# Choosing a doping level for a weakly exchanging electron gas

Suppose you want an n-type crystal in which exchange is at most half the mean kinetic energy, with as little doping as possible. Panel (c) gives the ratio of the two for germanium and silicon, from a first-order calculation at zero temperature with equally filled valleys and rough band masses. Solid lines use the true ellipsoidal shape of the Fermi surface, dashed lines a sphere of equal volume. Follow each line down to 1 (dotted), then to 0.5, and read the density below.

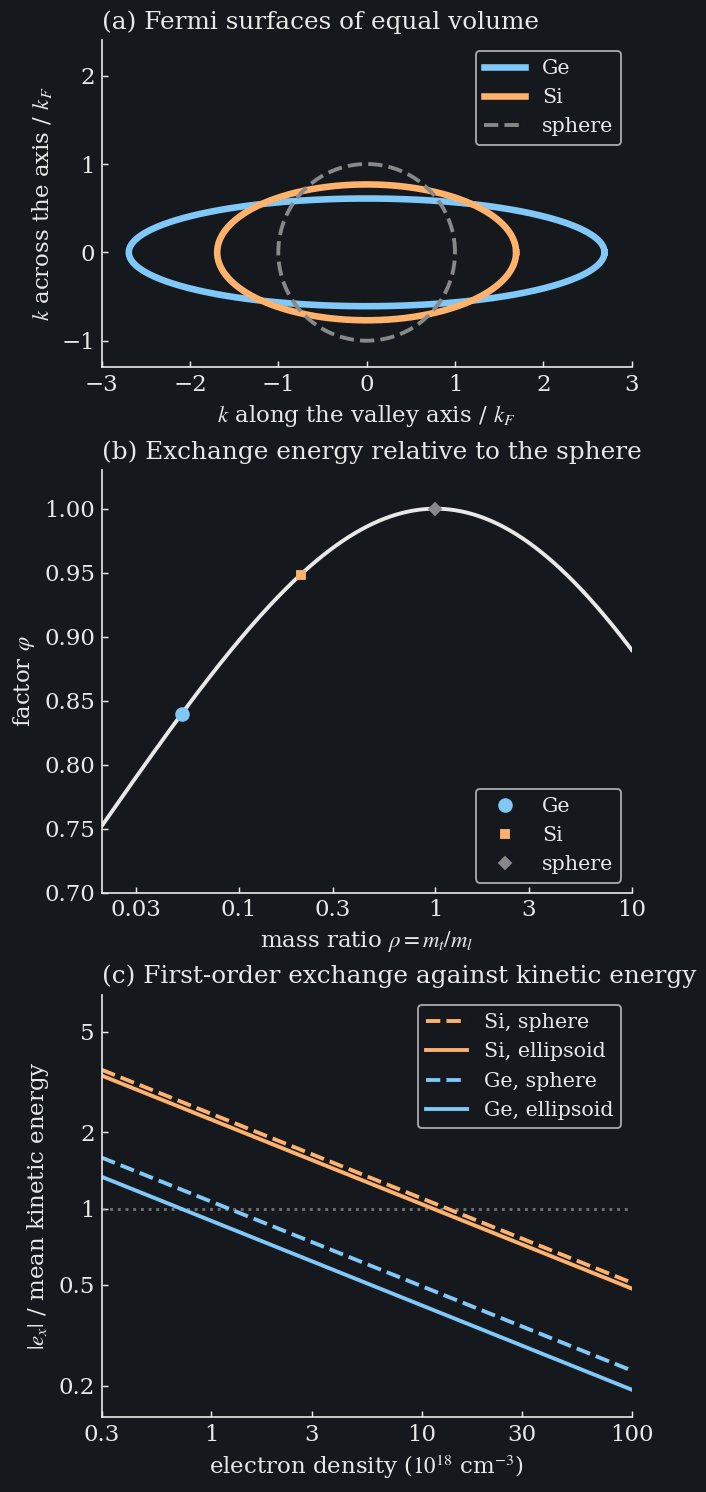

| Line in (c) | Density at ratio 1 (10¹⁸ cm⁻³) | Density at ratio 0.5 (10¹⁸ cm⁻³) |
|---|---|---|
| Ge, ellipsoid | 0.7 | 6 |
| Ge, sphere | 1.2 | 10 |
| Si, ellipsoid | 11 | 90 |
| Si, sphere | 13 | just off the right edge |

**The choice is germanium, at about 6 × 10¹⁸ cm⁻³.** Silicon needs roughly fifteen times as many electrons for the same ratio.

The table also shows how much the shape matters. The two blue lines lie close together, yet designing with the sphere would ask for about two thirds more doping than necessary. The shallow slope causes this: exchange energy per electron grows as $n^{1/3}$ and kinetic energy as $n^{2/3}$, where $n$ is the density, so their ratio falls only as $n^{-1/3}$. Any factor in the ratio is therefore cubed in the density.

You can check this in panel (b), where $\varphi$ is the exchange energy relative to the sphere. Read the height of the blue circle and cube it: the result matches ellipsoid over sphere in either germanium column. The orange square does the same for silicon at ratio 1, and its cube is near enough to one that the sphere is a tolerable shortcut there.

Treat 6 × 10¹⁸ cm⁻³ as a starting point. Correlation is left out, and at a ratio of 0.5 it can't be assumed negligible.